# A kicked oscillator and a periodically driven one

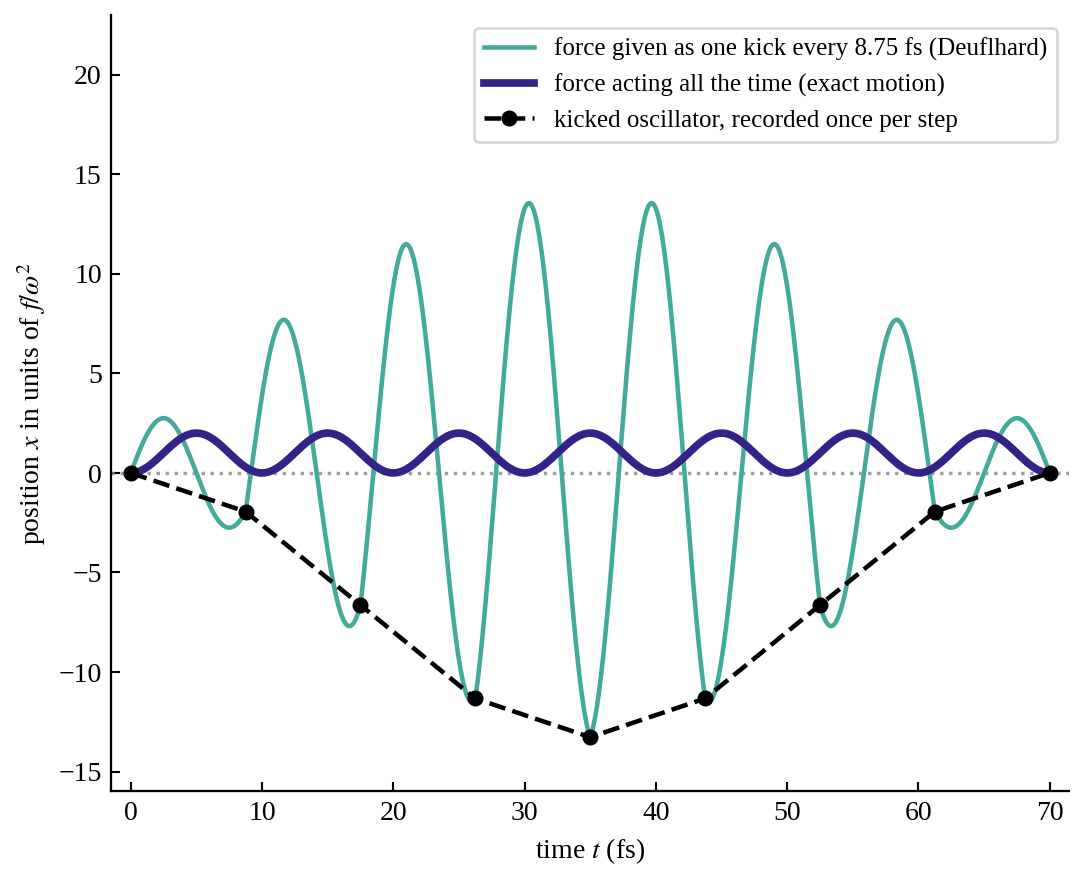

Follow one classical oscillator with a 10 fs period, released from rest at $x=0$ under a constant force $f$ (mass absorbed into $x$). Acting continuously, the force gives the dark blue motion. Deuflhard's integrator instead solves the vibration exactly and delivers the force in kicks, one per time step of $h=8.75$ fs, starting with a half kick. The teal motion resembles a familiar neighbour: an oscillator driven slightly off resonance.

**What carries over: beats.** Look at which side of the nearest teal trough each black dot lies. The dots mark the kicks. At 17.5 fs the oscillator has passed its trough and is rising, so the upward kick adds energy. At 52.5 fs it is still falling, and the same kick brakes it. Eight steps last 70 fs, exactly seven undisturbed periods. The kicks are therefore spread evenly round the 10 fs cycle and their effects cancel: after a closing half kick, the oscillator is back at rest.

Even the size carries over. A train of kicks with mean $f$ contains the constant force plus a periodic part, whose slowest term is $2f\cos(2\pi t/h)$. This term alone, acting on an oscillator of angular frequency $\omega$, gives beats with a greatest amplitude, in units of $f/\omega^2$, of

$$\frac{4}{(10/8.75)^2-1}\approx 13.1 .$$

Compare that with the tallest teal peaks. The small remainder comes from the constant force and the faster terms.

**What changes: the origin of the drive.** In the laboratory, the drive frequency belongs to the apparatus. Here it belongs to the time step: choose another $h$ and the beat changes, though the physical problem doesn't. At $h=10$ fs every kick would meet the same phase, and the amplitude would grow without limit, in proportion to time.

**What also changes: the record.** A laboratory trace would show the fast swings. A simulation that stores one position per step keeps only the dots, which trace a single slow vibration. Its centre lies midway between the highest and lowest dots. Read it off and compare it with the true centre, $+1$: the force appears to pull the oscillator backwards.